\section*{Question}

I know a self-energy at $N$ points $z_i$ on the imaginary axis, with values $u_i$, and I want it on the real axis at the carbon 1s level of the process gas CH$_4$. The recipe I have is Thiele's continued fraction
\begin{equation}\label{eq:cf}
C_N(z)=\cfrac{a_1}{1+\cfrac{a_2(z-z_1)}{1+\cfrac{\ddots}{1+a_N(z-z_{N-1})}}},
\end{equation}
whose coefficients $a_p=g_p(z_p)$ come from the triangular table
\begin{equation}\label{eq:table}
g_1(z_i)=u_i,\qquad
g_p(z_i)=\frac{a_{p-1}-g_{p-1}(z_i)}{(z_i-z_{p-1})\,g_{p-1}(z_i)},\qquad 2\le p\le i\le N .
\end{equation}
Why does this interpolate, what are its degrees, and when does it give back a sum of poles? I would like two different proofs, with their assumptions. And how can it match every input value and still misplace a core level?

\section*{Answer}

\subsection*{Conventions and statement}

The nodes $z_1,\dots,z_N$ are distinct complex numbers, and $N\ge2$. A rational function has type $[l/m]$ if it can be written with a numerator of degree at most $l$ and a denominator of degree at most $m$. Define polynomials $A_n$ and $B_n$ by
\begin{equation}\label{eq:rec}
X_n=X_{n-1}+a_n(z-z_{n-1})X_{n-2},\qquad
(A_0,B_0)=(0,1),\quad (A_1,B_1)=(a_1,1),
\end{equation}
where $X$ stands for $A$ or $B$. Two premises will be needed.

\textbf{(H1)} Every entry of the table \eqref{eq:table} is finite and nonzero.

\textbf{(H2)} $B_N(z_i)\ne0$ at every node.

Under (H1) the table can be rearranged as
\begin{equation}\label{eq:inv}
1+(z_i-z_p)\,g_{p+1}(z_i)=\frac{a_p}{g_p(z_i)},\qquad p<i .
\end{equation}
Taking $i=N$ and working upwards from the bottom of \eqref{eq:cf} shows that the nested denominators have the nonzero values $a_p/g_p(z_N)$ at $z=z_N$. Hence $C_N$ is a well-defined rational function.

An $L$-pole function means
\begin{equation}\label{eq:f}
f(z)=\sum_{k=1}^{L}\frac{w_k}{z-\omega_k},
\end{equation}
with nonzero residues $w_k$ and distinct poles $\omega_k$, none of which is a node. The claims, all under (H1), are these.

\textbf{(i)} $C_N=A_N/B_N$ and $A_N(z_i)=u_iB_N(z_i)$. If (H2) also holds, $C_N(z_i)=u_i$.

\textbf{(ii)} For $N=2M$, $C_N$ has type $[(M-1)/M]$ and $B_N$ has degree $M$. Therefore $C_N=s/z+O(z^{-2})$ at large $z$, with a constant $s$.

\textbf{(iii)} If $N=2M$ and the data are the values of an $M$-pole function $f$, then $C_N=f$ identically, and (H2) follows.

\subsection*{Route 1: composing fractional linear maps}

This route takes the table as given and verifies what it produces.

\textbf{The fraction as a matrix product.} One level of the fraction is the map $T_p(t)=a_p/[1+(z-z_p)t]$, and $C_N$ is the value of $T_1\circ\dots\circ T_N$ at $t=0$. Represent $t$ by any nonzero multiple of the column $(t,1)^{\mathsf T}$. Then $T_p$ acts as the matrix
\begin{equation}
m_p(z)=\begin{pmatrix}0&a_p\\ z-z_p&1\end{pmatrix},
\end{equation}
and composition becomes multiplication. The product is
\begin{equation}\label{eq:prod}
m_1m_2\cdots m_n=\begin{pmatrix}(z-z_n)A_{n-1}&A_n\\ (z-z_n)B_{n-1}&B_n\end{pmatrix}.
\end{equation}
For $n=1$ this restates the initial values in \eqref{eq:rec}. Multiplying on the right by $m_{n+1}$ makes the new first column $z-z_{n+1}$ times the old second column. The new second column has entries $X_n+a_{n+1}(z-z_n)X_{n-1}=X_{n+1}$, which completes the induction. Applying \eqref{eq:prod} with $n=N$ to $(0,1)^{\mathsf T}$ gives $C_N=A_N/B_N$.

\textbf{Interpolation.} Set $z=z_i$. The first column of $m_i(z_i)$ vanishes, so this matrix sends every vector to a multiple of $(a_i,1)^{\mathsf T}=(g_i(z_i),1)^{\mathsf T}$. The levels below the $i$th therefore affect nothing but a scalar factor. For each level $p<i$, \eqref{eq:inv} gives
\begin{equation}
m_p(z_i)\begin{pmatrix}g_{p+1}(z_i)\\1\end{pmatrix}
=\frac{a_p}{g_p(z_i)}\begin{pmatrix}g_p(z_i)\\1\end{pmatrix}.
\end{equation}
Applying this for $p=i-1,\dots,1$ shows that $(A_N(z_i),B_N(z_i))^{\mathsf T}$ is a multiple of $(g_1(z_i),1)^{\mathsf T}=(u_i,1)^{\mathsf T}$. Thus
\begin{equation}\label{eq:lin}
A_N(z_i)=u_iB_N(z_i),\qquad i=1,\dots,N .
\end{equation}
Under (H2) we may divide by $B_N(z_i)$, which proves (i).

\textbf{Degrees and decay.} In \eqref{eq:rec}, $X_{n-2}$ gains one power of $z$ and $X_{n-1}$ gains none. By induction,
\begin{equation}
\deg A_n\le\left\lfloor\frac{n-1}{2}\right\rfloor,\qquad
\deg B_n\le\left\lfloor\frac n2\right\rfloor .
\end{equation}
Since $B_{2m-1}$ has no term in $z^m$, the coefficient of $z^m$ in $B_{2m}$ is $a_{2m}$ times that of $z^{m-1}$ in $B_{2m-2}$. It equals $a_2a_4\cdots a_{2m}$, which is nonzero by (H1). In the same way, the coefficient of $z^{m-1}$ in $A_{2m-1}$ is $a_1a_3\cdots a_{2m-1}$. The coefficient $\lambda_m$ of $z^{m-1}$ in $A_{2m}$ receives both terms of the recurrence:
\begin{equation}
\lambda_m=a_1a_3\cdots a_{2m-1}+a_{2m}\lambda_{m-1},\qquad\lambda_0=0 .
\end{equation}
Dividing by $a_2a_4\cdots a_{2m}$ and summing over $m$ gives
\begin{equation}\label{eq:s}
s=\lim_{z\to\infty}zC_{2M}(z)=\sum_{m=1}^{M}\frac{a_1a_3\cdots a_{2m-1}}{a_2a_4\cdots a_{2m}} .
\end{equation}
This proves (ii). The decay is as $1/z$ when $s\ne0$ and faster when $s=0$.

\textbf{Recovery.} Write the $M$-pole function as $f=F/G$, with $G=\prod_k(z-\omega_k)$ and $\deg F\le M-1$. Because no residue vanishes, $F$ and $G$ have no common zero. The polynomial $A_NG-FB_N$ has degree at most $2M-1$, and by \eqref{eq:lin} it vanishes at $2M$ distinct nodes. It is therefore zero, and $C_N=f$. Moreover $G$ divides $B_N$, and both have degree $M$. So $B_N$ is a nonzero multiple of $G$ and vanishes at no node. This proves (iii).

\subsection*{Route 2: linear equations and determinants}

This route starts from the interpolation conditions and deduces both the table and the fraction.

\textbf{The linear problem.} To a pair of polynomials $(P,Q)$ assign the residual $u_iQ(z_i)-P(z_i)$, which is linear in the pair. Order the monomial pairs as
\begin{equation}
e_0=(0,1),\qquad e_1=(-1,0),\qquad e_{k+2}=z\,e_k .
\end{equation}
Their residuals are $u_i,\ 1,\ u_iz_i,\ z_i,\ u_iz_i^2,\dots$ The span $\mathcal V_n$ of $e_0,\dots,e_n$ consists of the pairs with $\deg P\le\lfloor(n-1)/2\rfloor$ and $\deg Q\le\lfloor n/2\rfloor$, with $P=0$ for $n=0$.

Let $D_n(i)$ be the determinant of order $n+1$ whose columns are the residuals of $e_0,\dots,e_n$ and whose rows belong to the nodes $z_1,\dots,z_n,z_i$. Put $\Delta_n=D_{n-1}(n)$ and $\Delta_0=1$. The premise of this route is the following.

\textbf{(H1$'$)} $D_n(i)\ne0$ for $0\le n<i\le N$.

Seek a pair $\pi_n$, equal to $e_n$ plus a combination of $e_0,\dots,e_{n-1}$, whose residual vanishes at $z_1,\dots,z_n$. These are $n$ linear equations with determinant $\Delta_n\ne0$. Hence $\pi_n$ exists and is unique, and every pair in $\mathcal V_n$ that satisfies the same conditions is a multiple of it. Adding earlier columns to the last column of $D_n(i)$ turns that column into the residual $\rho_n$ of $\pi_n$, whose first $n$ entries are zero. Expansion along it gives
\begin{equation}\label{eq:rho}
\rho_n(z_i)=\frac{D_n(i)}{\Delta_n}\ne0,\qquad i>n .
\end{equation}

\textbf{Three neighbouring solutions.} For $n\ge2$ the pair $(z-z_{n-1})\pi_{n-2}$ has the same top term $e_n$ as $\pi_n$, and its residual vanishes at $z_1,\dots,z_{n-1}$. The difference of the two lies in $\mathcal V_{n-1}$ and satisfies the conditions that define $\pi_{n-1}$. Therefore
\begin{equation}
\pi_n=b_n\pi_{n-1}+(z-z_{n-1})\pi_{n-2}.
\end{equation}
The remaining condition $\rho_n(z_n)=0$, together with \eqref{eq:rho}, fixes
\begin{equation}
b_n=-(z_n-z_{n-1})\frac{D_{n-2}(n)\,\Delta_{n-1}}{\Delta_{n-2}\,\Delta_n}\ne0 .
\end{equation}
The first two solutions are $\pi_0=(0,1)$ and $\pi_1=(-1,-1/u_1)$. Put $b_1=-1/u_1$ and rescale, $(P_n,Q_n)=\pi_n/(b_1b_2\cdots b_n)$. The rescaled pairs start with $(0,1)$ and $(u_1,1)$. They, and hence their residuals $r_n$, obey
\begin{equation}\label{eq:rec2}
X_n=X_{n-1}+c_n(z-z_{n-1})X_{n-2},\qquad c_n=\frac1{b_nb_{n-1}} .
\end{equation}

\textbf{The table.} For $2\le n\le i$ define the finite, nonzero ratios
\begin{equation}\label{eq:h}
h_n(z_i)=-\frac{r_{n-1}(z_i)}{(z_i-z_{n-1})\,r_{n-2}(z_i)} .
\end{equation}
Setting $r_n(z_n)=0$ in \eqref{eq:rec2} gives $c_n=h_n(z_n)$. For $i>n$, division of \eqref{eq:rec2} by $r_{n-1}(z_i)$ gives
\begin{equation}
-(z_i-z_n)\,h_{n+1}(z_i)=1-\frac{c_n}{h_n(z_i)},
\end{equation}
which is the recursion \eqref{eq:table}. The starting values agree too: $r_0(z_i)=u_i$ and $r_1(z_i)=u_i-u_1$ give $h_2=g_2$. Consequently $h_n=g_n$, $c_n=a_n$ and $(P_n,Q_n)=(A_n,B_n)$. The conditions \eqref{eq:lin} hold by construction.

\textbf{The fraction.} Consider the $N\times N$ tridiagonal matrix with ones on the diagonal, $-1$ at position $(k-1,k)$ and $a_k(z-z_{k-1})$ at position $(k,k-1)$. Let $K_p$ be the determinant of its block with indexes $p,\dots,N$, and put $K_{N+1}=1$. Expanding such a determinant along its last row reproduces \eqref{eq:rec2}, and comparison of the initial values gives $Q_N=K_1$ and $P_N=a_1K_2$. Expanding along the first row gives instead $K_p=K_{p+1}+a_{p+1}(z-z_p)K_{p+2}$, that is,
\begin{equation}
\frac{K_p}{K_{p+1}}=1+\frac{a_{p+1}(z-z_p)}{K_{p+1}/K_{p+2}},\qquad\frac{K_N}{K_{N+1}}=1 .
\end{equation}
Repeated substitution in $P_N/Q_N=a_1/(K_1/K_2)$ produces \eqref{eq:cf}. With (H2), this proves (i).

For $N=2M$ the top term of $\pi_N$ is $e_{2M}=(0,z^M)$. So $Q_N$ has degree $M$, while $\deg P_N\le M-1$, which is (ii).

\textbf{Recovery.} Let $N=2M$, let the data come from an $L$-pole function, and abbreviate $P=P_N$, $Q=Q_N$. With $W(z)=\prod_i(z-z_i)$, the divided difference of a function $\Phi$ on the nodes is $\sum_i\Phi(z_i)/W'(z_i)$. It annihilates polynomials of degree at most $N-2$. The partial fractions of $1/W$ give
\begin{equation}\label{eq:dd}
\sum_{i=1}^{N}\frac{1}{W'(z_i)\,(z_i-\omega)}=-\frac1{W(\omega)} .
\end{equation}
Take $\Phi=z^j(Qf-P)$ with $0\le j\le M-1$. It vanishes at all nodes. It is also the sum of a polynomial of degree at most $N-2$ and the pole terms $w_k\omega_k^jQ(\omega_k)/(z-\omega_k)$. Its divided difference therefore yields
\begin{equation}\label{eq:orth}
\sum_{k=1}^{L}\mu_k\,\omega_k^{\,j}\,Q(\omega_k)=0,\qquad
\mu_k=\frac{w_k}{W(\omega_k)},\qquad j=0,\dots,M-1 .
\end{equation}
For $L=M$ this is a nonsingular Vandermonde system for the numbers $\mu_kQ(\omega_k)$, so all of them vanish. The $M$ zeros of $Q$ are then the poles of $f$, which gives (H2). Now $Qf-P$ is a polynomial of degree at most $M-1$ with $2M$ zeros, so $P/Q=f$. This proves (iii).

\subsection*{What each route assumes}

\textbf{Both routes} use distinct nodes and arithmetic without rounding. Neither needs the nodes to be imaginary, the poles to be real or the residues to be positive. By (ii), a fraction of even order vanishes at infinity, so a constant term has to be subtracted from a function before (iii) can apply.

\textbf{Route 1} assumes (H1), so that each step of the table can be carried out and inverted. Its other tool is the count of the zeros of a polynomial. That count also gives uniqueness: for two pairs in $\mathcal V_N$ that satisfy \eqref{eq:lin}, the cross difference $A\tilde B-\tilde AB$ has degree at most $N-1$ and $N$ zeros. All orderings of the nodes that satisfy (H1) thus give the same $C_N$. If nodes and values come in complex conjugate pairs, conjugating the polynomial coefficients gives another solution, so $C_N$ is real on the real axis.

\textbf{Route 2} assumes the degree pattern of $\mathcal V_n$ and (H1$'$). The existence of $\pi_N$, its decay and the recovery argument need just $\Delta_N\ne0$. The other determinants serve to write the solution as a continued fraction.

\textbf{The two premises are equivalent.} Equation \eqref{eq:h} shows that (H1$'$) implies (H1). Conversely, assume (H1), so that $D_0(i)=u_i\ne0$. If the determinants up to $D_{n-1}$ are nonzero, the construction runs as far as $r_n$. Then \eqref{eq:rho} and \eqref{eq:h} make $g_{n+1}(z_i)$ a nonzero multiple of $D_n(i)$, so $D_n(i)\ne0$, and induction gives (H1$'$).

\textbf{(H2) is a separate premise in both routes.} Take the nodes $0,1,2$ and the values $2,1,1$. Then $a_1=2$, $a_2=1$, $g_2(z_3)=1/2$ and $a_3=1$, so (H1) holds. But $A_3=B_3=2z$, and $C_3=1$ misses the first value. Equation \eqref{eq:lin} is satisfied there as $0=0$.

\textbf{The premises hold generically.} Here ``generically'' means outside the zero set of a nonzero polynomial, at fixed nodes. Each $D_n(i)$ is a polynomial in the data. By Laplace expansion along the columns that contain $u$, each of its coefficients is, up to sign, a product of two Vandermonde determinants, so it is not the zero polynomial.

For data from an $M$-pole function with $N=2M$, consider the map from the parameters $(w_k,\omega_k)$ to the values $u_i$. A null vector of its Jacobian would make
\begin{equation}
\sum_{k=1}^{M}\left[\frac{\delta w_k}{z-\omega_k}+\frac{w_k\,\delta\omega_k}{(z-\omega_k)^2}\right]
\end{equation}
vanish at $2M$ nodes. Its numerator over $G^2$ has degree at most $2M-1$, so all $\delta w_k$ and $\delta\omega_k$ are zero. The image of the map therefore contains an open set, on which no $D_n(i)$ vanishes identically. Thus (H1), and with it recovery, holds for generic poles and residues. For such data (H2) holds and $s=\sum_kw_k$. Since $B_N(z_i)$ and $s$ are rational in the data, (H2) and $s\ne0$ are generic for even $N$ as well.

\subsection*{How the continuation fails at a core level}

Claim (iii) needs enough nodes for the poles, and data free of error. Dropping either condition gives an explicit error formula. In both, $N=2M$ and (H1) and (H2) hold.

\textbf{Too many poles.} For $L>M$, take the divided difference of $Q(Qf-P)$ on the $N+1$ points $z_1,\dots,z_N,z$. Its polynomial part has degree at most $N-1$ and drops out. The function vanishes at the nodes, so the divided difference equals $Q(z)[Q(z)f(z)-P(z)]/W(z)$. Evaluating the pole terms by \eqref{eq:dd} for the enlarged set of points gives
\begin{equation}\label{eq:err}
f(z)-C_N(z)=\frac{W(z)}{Q(z)^2}\sum_{k=1}^{L}\frac{\mu_k\,Q(\omega_k)^2}{z-\omega_k}.
\end{equation}
For nodes $\pm\mathrm iy_1,\dots,\pm\mathrm iy_M$, real nonzero poles and positive residues, $W(\omega)=\prod_j(\omega^2+y_j^2)$ and $0<\mu_k\le w_k/\omega_k^N$. Equation \eqref{eq:orth} then says that the poles of $C_N$ are the zeros of the orthogonal polynomial of degree $M$ for the weights $\mu_k$. A deep pole enters with its residue divided by at least the $N$th power of its depth.

\textbf{Errors in the data.} To first order, changes $\delta u_i$ give $\delta C_N=(Q\,\delta P-P\,\delta Q)/Q^2$. The numerator has degree at most $N-1$ and equals $Q(z_i)^2\delta u_i$ at the nodes. Lagrange interpolation determines it:
\begin{equation}\label{eq:sens}
\delta C_N(z)=\sum_{i=1}^{N}\gamma_i(z)\,\delta u_i,\qquad
\gamma_i(z)=\frac{W(z)}{(z-z_i)\,W'(z_i)}\,\frac{Q(z_i)^2}{Q(z)^2}.
\end{equation}
If $|\delta u_i|\le\eta$, the largest first-order change is $\Lambda(z)\eta$, where $\Lambda=\sum_i|\gamma_i|$.

\textbf{A model 1s level.} The following parameters are all assumed, so the results belong to the model and are not values for CH$_4$. Measure energies from the chemical potential. Let the level, including the static part of the self-energy, lie at $\varepsilon=-300$ eV. Let the dynamical part $f$ have a deep pole at $\omega_1=-310$ eV with $w_1=400$ eV$^2$. Give it two shallow poles, at $\omega_2=-30$ eV and $\omega_3=25$ eV, with $w_2=20$ eV$^2$ and $w_3=20$ eV$^2$. The quasiparticle energy $E$ and its weight $Z$ are defined by
\begin{equation}\label{eq:qp}
E=\varepsilon+f(E),\qquad Z=\frac1{1-f'(E)} .
\end{equation}
Between $\omega_1$ and $\omega_2$, $E-\varepsilon-f(E)$ rises monotonically from $-\infty$ to $+\infty$. Its single root there is the model's 1s level, $E=-284.47$ eV, with $Z=0.619$.

Take the nodes in the order $\mathrm iy_1,-\mathrm iy_1,\mathrm iy_2,-\mathrm iy_2,\mathrm iy_3,-\mathrm iy_3$, with $y_1=5$ eV, $y_2=10$ eV and $y_3=20$ eV. The resulting table satisfies (H1).

Near the core level the model $f(z)$ rises steeply towards its deep pole at $\omega_1=-310$ eV, while the fraction $C_4(z)$, built from the nodes $\pm\mathrm iy_1$ and $\pm\mathrm iy_2$, stays flat and close to zero. The figure shows both on the real axis, together with the line $z-\varepsilon$ for $\varepsilon=-300$ eV. By \eqref{eq:qp} each crossing with this line is a quasiparticle level, so $f$ gives $-284.47$ eV, whereas $C_4$ leaves the level almost at $\varepsilon$.

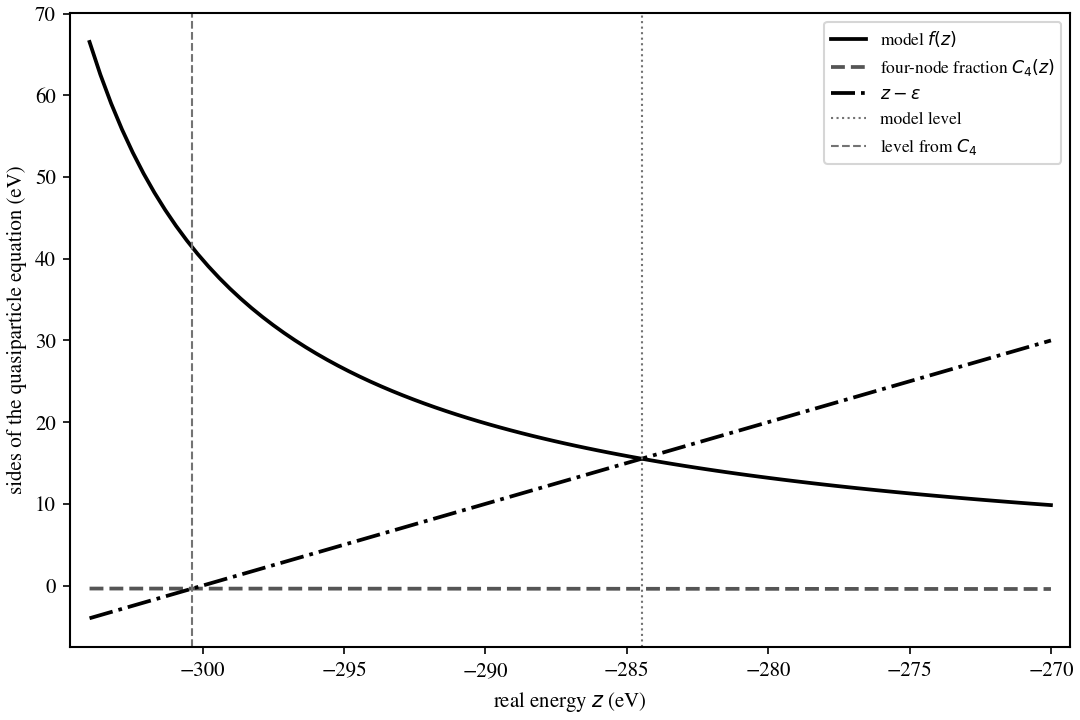

With the first four nodes, the deep pole carries $90.9\,\%$ of the total residue but $0.067\,\%$ of the total weight $\sum_k\mu_k$. The poles of $C_4$ fall at $-51.1$ eV and $19.2$ eV. They are real, so (H2) holds and all four values are matched, yet $C_4$ has no pole near $\omega_1$. The error \eqref{eq:err} is $0.034$ eV at the shallow energy $z=-10$ eV and $15.9$ eV at $z=E$. With $C_4$ in place of $f$, \eqref{eq:qp} puts the level at $-300.37$ eV with weight $0.999$, too deep by $15.9$ eV.

With all six nodes, (iii) gives $C_6=f$, and \eqref{eq:s} returns the total residue, $s=440$ eV$^2$. The amplification of data errors is $\Lambda=17.4$ at $z=-10$ eV, but $\Lambda=3.61 \times 10^{5}$ at $z=E$. Varying \eqref{eq:qp} gives $\delta E=Z\,\delta C_6(E)$, so the largest first-order shift of the level is $Z\Lambda(E)\eta$. Keeping it below $0.1$ eV requires the six input values to be accurate to $\eta=0.45\ \mu$eV.